In a simple model of a GaN transistor channel, positive charge holds an equal number of electrons against an impenetrable wall at $z=0$. Three assumed electron densities share one mean depth. How much does their shape matter?

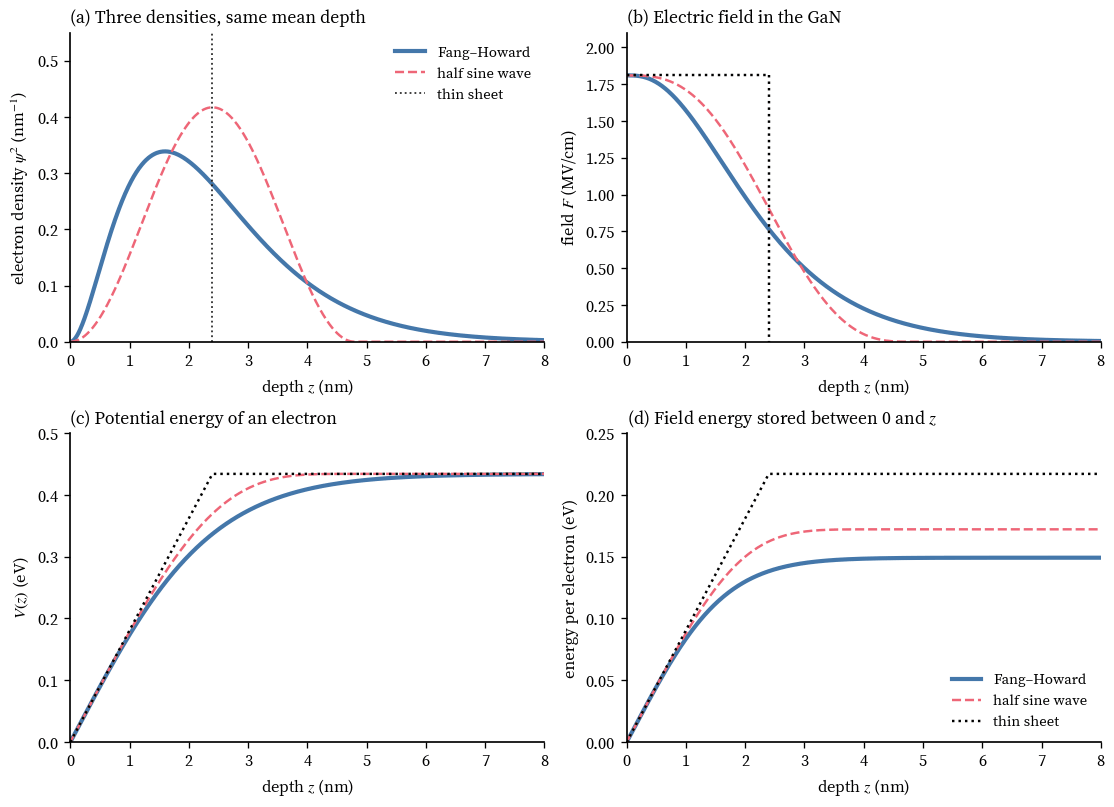

**1. Why do all three fields in (b) start at the same height?**

The field at depth $z$ is proportional to the fraction $P$ of electrons lying deeper. At the wall, $P=1$ for every shape.

**2. The fields then separate. Why do the potential energies in (c) end level?**

Their final height measures the area under the field. Each electron contributes a strip reaching from the wall to its own depth, so the area depends only on the mean depth. The dotted rectangle in (b) has the same area as the region under either curve.

**3. Why, then, do the plateaus in (d) differ?**

Field energy adds up $P^2$, not $P$. For the sheet, $P$ is 1 or 0, and squaring changes nothing. A spread-out density has fractions in between, which squaring shrinks.

**4. Would squeezing the blue density to half its depth lower its total energy?**

Field energy would fall by half the blue plateau in (d). But halving the lengths quadruples the kinetic energy of motion in depth, from 0.075 to 0.30 eV. That increase exceeds the whole plateau, so squeezing doesn't pay.